\section*{Reading mobility and densities from one edge of the Jacobian}

\subsection*{Edge model and signs}

I take one mesh edge in an n-type germanium base with graded donor doping and position-independent band parameters. The edge has length $h$ and runs from node 1 to node 2. I write $\Delta\psi=\psi_2-\psi_1$, $V_T=k_BT/q$ and $u=\Delta\psi/V_T$, with $q>0$. The electron current density $J$ is positive from node 1 to node 2. My premises are Boltzmann statistics, the Einstein relation $D_n=\mu_nV_T$, and a field, a current density and a mobility $\mu_n$ that are constant along the edge. The mobility depends on neither $\Delta\psi$ nor the densities. Then
\begin{equation}
J=q\mu_n\left(V_T\frac{dn}{dx}-n\frac{\Delta\psi}{h}\right).
\end{equation}
Multiplying by $e^{-ux/h}$ turns the bracket into $V_T\,d(ne^{-ux/h})/dx$. Integrating from $0$ to $h$ gives
\begin{equation}
Jh\,\frac{1-e^{-u}}{u}=q\mu_nV_T\left(n_2e^{-u}-n_1\right),
\end{equation}
which is the Scharfetter--Gummel flux
\begin{equation}
J=\frac{q\mu_nV_T}{h}\left[n_2B(u)-n_1B(-u)\right],\qquad B(u)=\frac{u}{e^u-1},\quad B(0)=1.
\label{eq:flux}
\end{equation}

\subsection*{The entry at zero current}

Since $B(-u)=e^uB(u)$, the condition $J=0$ means $n_2/n_1=e^u$. I differentiate \eqref{eq:flux} at fixed densities. From $B(-u)=B(u)+u$ I have $B'(-u)=-1-B'(u)$, so
\begin{equation}
\frac{\partial J}{\partial\Delta\psi}
=\frac{q\mu_n}{h}\left[(n_2-n_1)B'(u)-n_1\right],
\qquad B'(u)=\frac{e^u-1-ue^u}{(e^u-1)^2}.
\end{equation}
With $n_2=n_1e^u$, the first term in the bracket is $n_1[1-ue^u/(e^u-1)]$. The $n_1$ cancels, and what remains is
\begin{equation}
G\equiv-\left.\frac{\partial J}{\partial\Delta\psi}\right|_{J=0}
=\frac{q\mu_n}{h}\,\frac{n_1n_2\ln(n_2/n_1)}{n_2-n_1}
=\frac{q\mu_n}{h}\,n_2B(u).
\label{eq:G}
\end{equation}
For $n_2\to n_1=n$ the logarithm divided by $n_2-n_1$ tends to $1/n$, and $G\to q\mu_nn/h$.

The other entry I need is the derivative with respect to $n_2$ at fixed potentials and fixed $n_1$:
\begin{equation}
S\equiv\frac{\partial J}{\partial n_2}=\frac{q\mu_nV_T}{h}B(u).
\label{eq:S}
\end{equation}
Comparing the two gives $G=n_2S/V_T$. A second route confirms this. If I raise $\Delta\psi$ by $\delta$ and multiply $n_2$ by $e^{\delta/V_T}$, the current stays zero. To first order in $\delta$ this requires $-G+n_2S/V_T=0$.

\subsection*{The problem}

A drift-diffusion solver has converged at equilibrium, with $J=0$ on the edge. Its settings are $T=300$ K and $h=200$ nm, and I treat both as free of error. The readings below are made up for this exercise and rounded as printed output would be.

\begin{center}
\begin{tabular}{llll}
Reading & Value & Rounding half-width & Unit\\
\hline
$\Delta\psi$ & 17.92 & 0.005 & mV\\
$S$ & 4.881 & 0.0005 & nA\,$\mu$m\\
$G$ & 120.8 & 0.05 & $\mu$A/(V\,$\mu$m$^2$)
\end{tabular}
\end{center}

\noindent Find $\mu_n$, $n_1$ and $n_2$, and bound the errors that the rounding causes.

\subsection*{Inference}

The thermal voltage is 25.85 mV, so $u=0.6932$. The zero-current condition gives the density ratio
\begin{equation}
r=\frac{n_2}{n_1}=e^u=2.000.
\end{equation}
Equation \eqref{eq:S} then gives the mobility, and the relation between $G$ and $S$ gives the densities:
\begin{equation}
\mu_n=\frac{hS}{qV_TB(u)},\qquad n_2=\frac{GV_T}{S},\qquad n_1=n_2e^{-u}.
\label{eq:inverse}
\end{equation}
I obtain

\begin{itemize}
\item $\mu_n=0.3400$ m$^2$/(V\,s),
\item $n_2=639.8$ $\mu$m$^{-3}$,
\item $n_1=319.9$ $\mu$m$^{-3}$.
\end{itemize}

These values belong to the model edge that produced the invented readings. They are not measured properties of germanium.

I put them back into the logarithmic form in \eqref{eq:G} and recover the tabulated $G$. If I had instead used the equal-density formula with the arithmetic mean $(n_1+n_2)/2$, the mobility inferred from $G$ would have been lower by 7.6 percent. The logarithmic form is therefore needed on this edge.

The arithmetic mean lies above the logarithmic form, and the gap widens as the density ratio grows. Both curves show $hG/(q\mu_nn_1)$ against $n_2/n_1$, a scaling that leaves no other parameter to fix. At the ratio of this edge, marked by the vertical line, the mean gives 1.50 and the logarithmic form 1.39.

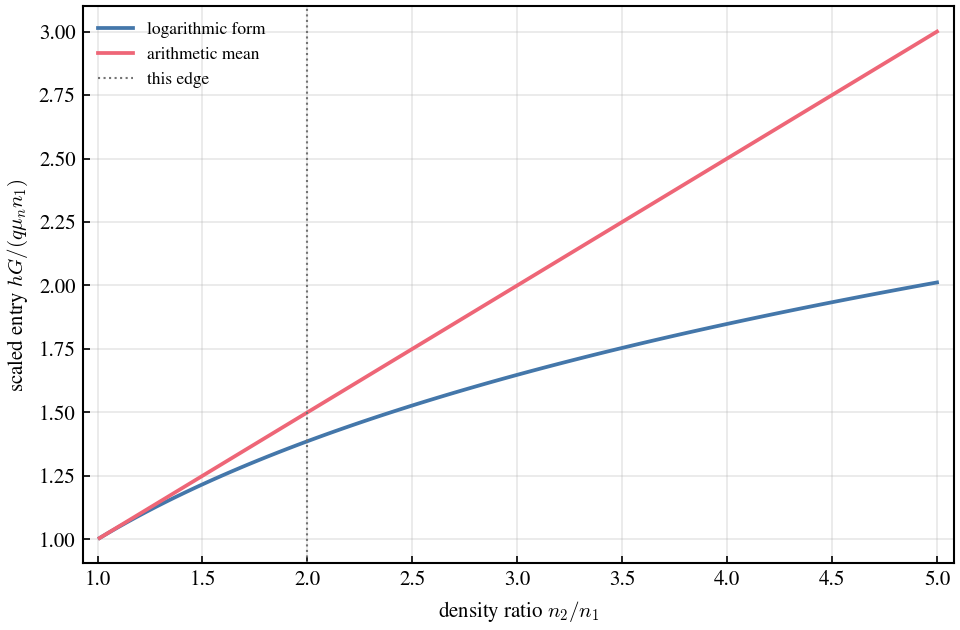

The reading $S$ is needed too. Without it, $\Delta\psi$ and $G$ fix $r$ and the product $\mu_nn_2=hG/[qB(u)]$, but they do not separate the mobility from the density.

\subsection*{How data errors carry through}

I take logarithms of \eqref{eq:inverse} and differentiate. With
\begin{equation}
\kappa=-\frac{d\ln B}{du}=\frac{e^u}{e^u-1}-\frac1u,
\end{equation}
the first-order errors are
\begin{equation}
\begin{pmatrix}\delta\mu_n/\mu_n\\ \delta n_1/n_1\\ \delta n_2/n_2\end{pmatrix}
=
\begin{pmatrix}\kappa&1&0\\-1&-1&1\\0&-1&1\end{pmatrix}
\begin{pmatrix}\delta\Delta\psi/V_T\\ \delta S/S\\ \delta G/G\end{pmatrix}.
\label{eq:errors}
\end{equation}
The matrix has determinant 1, so no combination of the three parameters is left undetermined. Here $\kappa=0.557$.

Let $\varepsilon_u$, $\varepsilon_S$ and $\varepsilon_G$ be the half-widths of $\Delta\psi/V_T$, $\ln S$ and $\ln G$ to first order. The signs of the rounding errors are unknown, so I add magnitudes along each row:
\begin{equation}
\left|\frac{\delta\mu_n}{\mu_n}\right|\le\kappa\varepsilon_u+\varepsilon_S,\quad
\left|\frac{\delta n_1}{n_1}\right|\le\varepsilon_u+\varepsilon_S+\varepsilon_G,\quad
\left|\frac{\delta n_2}{n_2}\right|\le\varepsilon_S+\varepsilon_G.
\end{equation}
The bounds are 0.021 percent for $\mu_n$, 0.071 percent for $n_1$ and 0.052 percent for $n_2$. I also evaluated \eqref{eq:inverse} with the readings moved to the ends of their rounding intervals that raise $\mu_n$ most, and then to those that raise $n_1$ most. Both shifts agree with the linear bounds to within 1 percent of the bound.

The ratio obeys $\delta r/r=\delta\Delta\psi/V_T$, which gives a bound of 0.019 percent. The value $r=2$ lies inside this interval, so the readings are compatible with a density that doubles along the edge.

The errors of $\mu_n$ and $n_2$ are linked, because $\delta S/S$ enters them with opposite signs. In their product it cancels:
\begin{equation}
\frac{\delta(\mu_nn_2)}{\mu_nn_2}=\kappa\,\frac{\delta\Delta\psi}{V_T}+\frac{\delta G}{G}.
\end{equation}
Its bound is 0.052 percent, smaller than the sum of the separate bounds by $2\varepsilon_S$. If the three readings instead carry independent random errors, with $\sigma_S$ the relative standard deviation of $S$, then \eqref{eq:errors} gives the covariance of $\ln\mu_n$ and $\ln n_2$ as $-\sigma_S^2$ to first order. An error in $S$ that raises the inferred mobility lowers the inferred density by the same fraction.